Appendix A. Spin content of single excitations from a high-spin open-shell determinant

A.1 Premises and conventions

Spin is measured in units of ħ. The derivation rests on three premises.

(P1) The spatial orbitals are orthonormal and are the same for α and β spin.

(P2) The reference |Φ⟩ is one normalised determinant. Its n_c closed orbitals i, j are doubly occupied, its 2S open orbitals t each hold one α electron, and its n_v virtual orbitals a, b are empty. Its spin projection is therefore M = S, and S ≥ 1/2 unless stated otherwise. The labels p, q, r run over all orbitals.

(P3) An excited state is represented by a linear combination of the determinants that arise from |Φ⟩ when one electron is moved without change of its spin. This is the Tamm–Dancoff form of a spin-conserving response state. The amplitudes are left arbitrary.

The operators c†_pσ and c_pσ create and annihilate an electron of spin σ in orbital p and obey the fermion anticommutation relations. By (P1) the spin operators are

Ŝ₊ = Σ_r c†_rα c_rβ,  Ŝ₋ = Σ_r c†_rβ c_rα,
Ŝ_z = ½ Σ_r (c†_rα c_rα − c†_rβ c_rβ).  (A1)

They satisfy the angular momentum relations

[Ŝ₊, Ŝ₋] = 2Ŝ_z,  Ŝ² = Ŝ₋Ŝ₊ + Ŝ_z(Ŝ_z + 1).  (A2)

The weight of spin J in a normalised state is the squared norm of its projection on the eigenspace of Ŝ² with eigenvalue J(J+1).

A.2 A criterion for pure spin

Let |Ψ⟩ be normalised and have M = S. Since Ŝ₋ is the adjoint of Ŝ₊, (A2) gives

⟨Ψ|Ŝ²|Ψ⟩ = S(S+1) + ‖Ŝ₊Ψ‖².  (A3)

If Ŝ₊|Ψ⟩ = 0, then (A2) shows that |Ψ⟩ is an eigenstate of spin S. Conversely, an eigenstate of spin S has ‖Ŝ₊Ψ‖ = 0 by (A3). The spin content can thus be found by applying Ŝ₊.

Call a determinant high-spin if each of its singly occupied orbitals holds an α electron. Every term c†_rα c_rβ of Ŝ₊ annihilates such a determinant: an empty or singly occupied orbital has no β electron to remove, and a doubly occupied orbital has no α vacancy to fill. A high-spin determinant therefore has pure spin equal to its M. For the reference,

Ŝ₊|Φ⟩ = 0,  Ŝ²|Φ⟩ = S(S+1)|Φ⟩,  Ŝ₊Ŝ₋|Φ⟩ = 2S|Φ⟩,  (A4)

where the last relation follows from the first and the commutator in (A2).

A.3 Excitation operators

For any two orbitals define

E_pq = c†_pα c_qα + c†_pβ c_qβ,
D_pq = c†_pα c_qα − c†_pβ c_qβ,
R_pq = c†_pα c_qβ.  (A5)

For spin orbitals κ, λ, μ, ν the anticommutation relations give

[c†_κ c_λ, c†_μ c_ν] = δ_λμ c†_κ c_ν − δ_κν c†_μ c_λ.  (A6)

Applied to each term of Ŝ₊, this yields [Ŝ₊, c†_pα c_qα] = −R_pq and [Ŝ₊, c†_pβ c_qβ] = R_pq. The sum and the difference of these two relations, and two further applications of (A6), give

[Ŝ₊, E_pq] = 0,  [Ŝ₊, D_pq] = −2R_pq,
[Ŝ₊, R_pq] = 0,  [Ŝ₋, R_pq] = −D_pq.  (A7)

The operator E_pq conserves M and so commutes with Ŝ_z. Because its adjoint is E_qp, it also commutes with Ŝ₋. It is a spin scalar and is called singlet-coupled. By (A7), −R_pq and D_pq/√2 are the components +1 and 0 of a spin tensor of rank one, and D_pq is called triplet-coupled.

A.4 The four classes of excitation

In |Φ⟩ the α electrons occupy the closed and open orbitals, and the α vacancies are the virtual orbitals. The β electrons occupy the closed orbitals, and the β vacancies are the open and virtual orbitals. The moves allowed by (P3) are therefore iβ → tβ, tα → aα, iα → aα and iβ → aβ. They produce distinct determinants, which are orthonormal and orthogonal to |Φ⟩.

The first two moves give the closed-to-open and open-to-virtual states

|CO_ti⟩ = c†_tβ c_iβ|Φ⟩ = E_ti|Φ⟩,
|OV_at⟩ = c†_aα c_tα|Φ⟩ = E_at|Φ⟩.  (A8)

The second equality in each line holds because the added term vanishes: tα is already occupied in the first case, and tβ is empty in the second. The two closed-to-virtual determinants of a pair (a, i) are replaced by their normalised sum and difference,

|CV0_ai⟩ = E_ai|Φ⟩/√2,  |CV1_ai⟩ = D_ai|Φ⟩/√2.  (A9)

This transformation is orthogonal, so (A8) and (A9) form an orthonormal basis of the space defined by (P3), called the singles space below. All its vectors have M = S.

The states CO, OV and CV0 are each a multiple of E_pq|Φ⟩. From (A7) and (A4),

Ŝ₊E_pq|Φ⟩ = E_pq Ŝ₊|Φ⟩ = 0.  (A10)

By the criterion of Section A.2, the closed-to-open, open-to-virtual and singlet-coupled closed-to-virtual excitations are eigenstates of spin S.

A.5 The triplet-coupled excitation

For the fourth class the commutator in (A7) leaves a remainder:

Ŝ₊|CV1_ai⟩ = [Ŝ₊, D_ai]|Φ⟩/√2 = −√2 |F_ai⟩,  (A11)

where |F_ai⟩ = R_ai|Φ⟩. This determinant has one α electron in i, one in a and one in each open orbital. It is normalised and high-spin, with 2S + 2 unpaired electrons, so its spin and its projection both equal S + 1. Inserting (A11) in (A3) gives

⟨CV1_ai|Ŝ²|CV1_ai⟩ = S(S+1) + 2.  (A12)

To resolve this mean value into eigenstates, lower |F_ai⟩. The last relation of (A7) gives

Ŝ₋|F_ai⟩ = −D_ai|Φ⟩ + R_ai Ŝ₋|Φ⟩ = −√2 |CV1_ai⟩ − √(2S) |X_ai⟩,  (A13)

which defines

|X_ai⟩ = −R_ai Ŝ₋|Φ⟩/√(2S) = −Σ_t c†_aα c_iβ c†_tβ c_tα|Φ⟩/√(2S).  (A14)

The sum runs over the open orbitals, because the closed and virtual terms of Ŝ₋ annihilate |Φ⟩. It contains 2S distinct determinants, so |X_ai⟩ is normalised. In each of them iβ and tα have been replaced by aα and tβ. Thus |X_ai⟩ is a double excitation with M = S and is orthogonal to the whole singles space. Since Ŝ₊ commutes with R_ai, (A4) gives

Ŝ₊|X_ai⟩ = −R_ai Ŝ₊Ŝ₋|Φ⟩/√(2S) = −√(2S) |F_ai⟩.  (A15)

Now form the two orthonormal combinations

|U_ai⟩ = (|CV1_ai⟩ + √S |X_ai⟩)/√(S+1),
|L_ai⟩ = (√S |CV1_ai⟩ − |X_ai⟩)/√(S+1).  (A16)

By (A13), |U_ai⟩ = −Ŝ₋|F_ai⟩/√(2S+2). Lowering preserves the total spin, so |U_ai⟩ has spin S + 1. By (A11) and (A15),

Ŝ₊|L_ai⟩ = (−√(2S) + √(2S)) |F_ai⟩/√(S+1) = 0,

so |L_ai⟩ has spin S. Eliminating |X_ai⟩ from (A16) gives

|CV1_ai⟩ = √(1/(S+1)) |U_ai⟩ + √(S/(S+1)) |L_ai⟩.  (A17)

The triplet-coupled closed-to-virtual excitation therefore contains two spins, with

weight of spin S + 1 = 1/(S+1),
weight of spin S = S/(S+1).  (A18)

These weights reproduce (A12), since

(S+1)(S+2)/(S+1) + S·S(S+1)/(S+1) = S² + S + 2.

For S = 0 there are no open orbitals and the second term of (A13) is absent. Then |CV1_ai⟩ is a multiple of Ŝ₋|F_ai⟩ and is a pure triplet, so (A12) and (A18) cover this case too.

A.6 An arbitrary state of the singles space

Let |Ψ⟩ be a normalised vector of the singles space, with amplitudes x_aiα and x_aiβ on the determinants iα → aα and iβ → aβ. By (A9) its amplitude on |CV1_ai⟩ is w_ai = (x_aiα − x_aiβ)/√2. Define its triplet-coupled fraction

W = Σ_ai |w_ai|²,  0 ≤ W ≤ 1.

Equations (A10) and (A11) give Ŝ₊|Ψ⟩ = −√2 Σ_ai w_ai |F_ai⟩. The determinants |F_ai⟩ are orthonormal, so (A3) becomes

⟨Ψ|Ŝ²|Ψ⟩ = S(S+1) + 2W = S(S+1) + Σ_ai |x_aiα − x_aiβ|².  (A19)

States |U_ai⟩ of different pairs have different orbital occupations and are orthonormal. By (A17), the weight of spin S + 1 in |Ψ⟩ is then W/(S+1), and the rest is spin S.

Three consequences follow. First, |Ψ⟩ has pure spin S if and only if x_aiα = x_aiβ for every pair. Second, for S ≥ 1/2 no vector of the singles space has pure spin S + 1, because W/(S+1) < 1. Third, the sum of W over any orthonormal basis of that space is the trace of the projector on the CV1 states, which is n_c n_v. The excesses ⟨Ŝ²⟩ − S(S+1) of such a basis therefore add up to 2n_c n_v, whatever equation fixes the amplitudes.

Combining (A2), (A11) and (A13) also gives

Ŝ²|CV1_ai⟩ = [S(S+1) + 2] |CV1_ai⟩ + 2√S |X_ai⟩.  (A20)

For S ≥ 1/2 the operator Ŝ² thus leads out of the singles space. Adding one vector |X_ai⟩ for each pair gives a space with the basis CO, OV, CV0, L and U, all of which are spin eigenstates.

A.7 Illustration: a σ → Rydberg excitation in a model methyl radical

The model assumes a doublet reference, S = 1/2, with one open π orbital t. It selects one closed C–H σ orbital i and one virtual Rydberg orbital a, and keeps all other electrons in a frozen, doubly occupied core. For this spin, (A12) and (A18) give ⟨Ŝ²⟩ = 11/4 for CV1, with quartet weight 2/3 and doublet weight 1/3.

The orbitals are taken to be real. The Hamiltonian is the spin-free Coulomb Hamiltonian, projected on the configuration in which i, a and t are each singly occupied. Fix the phases by

|Φ⟩ = c†_iα c†_iβ c†_tα|core⟩,
|σσ′σ″⟩ = c†_iσ c†_aσ′ c†_tσ″|core⟩.

Anticommuting the operators in (A9) and (A14) into this order gives

|CV0⟩ = (|αβα⟩ − |βαα⟩)/√2,
|CV1⟩ = −(|αβα⟩ + |βαα⟩)/√2,
|X⟩ = −|ααβ⟩.  (A21)

For singly occupied orthonormal orbitals, Dirac's exchange identity states that the projected Hamiltonian is a constant minus Σ K_pq Π_pq. The sum runs over the three orbital pairs, K_pq is the Coulomb exchange integral, and Π_pq interchanges the spins in p and q. The quartet is symmetric under every interchange. With its energy as the zero,

H = Σ K_pq (1 − Π_pq).  (A22)

In the basis |βαα⟩, |αβα⟩, |ααβ⟩ the rows of H are

( K_ia + K_it,  −K_ia,  −K_it )
( −K_ia,  K_ia + K_at,  −K_at )
( −K_it,  −K_at,  K_it + K_at ).

Put k = (K_it + K_at)/2 and d = (K_it − K_at)/2. Transformation with (A21) to the basis CV0, CV1, X gives

( 2K_ia + k,  d,  −√2 d )
( d,  k,  −√2 k )
( −√2 d,  −√2 k,  2k ).  (A23)

Premise (P3) retains the upper left 2 × 2 block. This block is K_ia + k times the unit matrix, plus a traceless matrix N with rows (K_ia, d) and (d, −K_ia). Since N² = ρ² with ρ = √(K_ia² + d²), the projectors on its two eigenvectors are ½(1 ± N/ρ). The second diagonal element of each projector is the fraction W of that root. The energies and fractions are therefore

ε± = K_ia + k ± ρ,  W± = ½(1 ∓ K_ia/ρ).  (A24)

By Section A.6 the roots have ⟨Ŝ²⟩ = 3/4 + 2W± and quartet weight 2W±/3.

In the full matrix (A23), the vector |U⟩ = √(2/3) |CV1⟩ + √(1/3) |X⟩ has eigenvalue zero and is the quartet. The doublets CV0 and |L⟩ = √(1/3) |CV1⟩ − √(2/3) |X⟩ span a block with diagonal elements 2K_ia + k and 3k and off-diagonal element √3 d. Its eigenvalues are

η± = K_ia + 2k ± √((K_ia − k)² + 3d²).  (A25)

Take the assumed exchange integrals K_it = 0.6 eV for the σ–π pair, K_ia = 0.2 eV for the σ–Rydberg pair and K_at = 0.1 eV for the Rydberg–π pair. The numbers that follow belong to this model. They are k = 0.350 eV, d = 0.250 eV and ρ = 0.320 eV, and the two roots of the singles space are:

Lower root: ε₋ = 0.230 eV, W₋ = 0.812, ⟨Ŝ²⟩ = 2.375, quartet weight 0.542.

Upper root: ε₊ = 0.870 eV, W₊ = 0.188, ⟨Ŝ²⟩ = 1.125, quartet weight 0.125.

The two excesses over 3/4 add up to 2, as the trace argument of Section A.6 requires for one pair (a, i). With |X⟩ included, the states are instead a pure quartet at zero energy and two pure doublets at η₋ = 0.442 eV and η₊ = 1.358 eV. The lower root of the singles space thus has more quartet than doublet weight, and it lies between the quartet and the lower doublet, 0.212 eV below the latter.

The exchange integral K_ia is varied in the figure, which shows the quartet weights 2W±/3 of the two roots of the singles space at fixed K_it = 0.6 eV and K_at = 0.1 eV. The weights both equal 1/3 at K_ia = 0 and always add up to 2/3: as K_ia grows, the upper root approaches the pure doublet CV0 and the lower root approaches CV1. The lower root has more quartet than doublet weight once K_ia exceeds d/√3 = 0.144 eV, as the assumed value does.

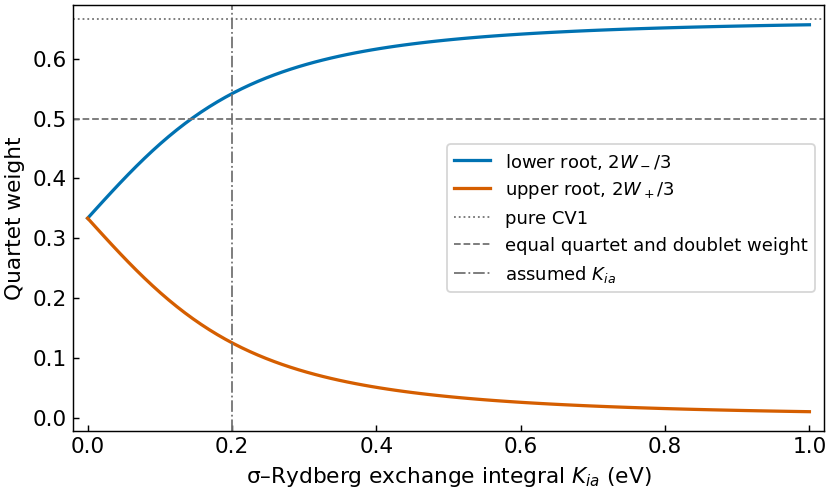

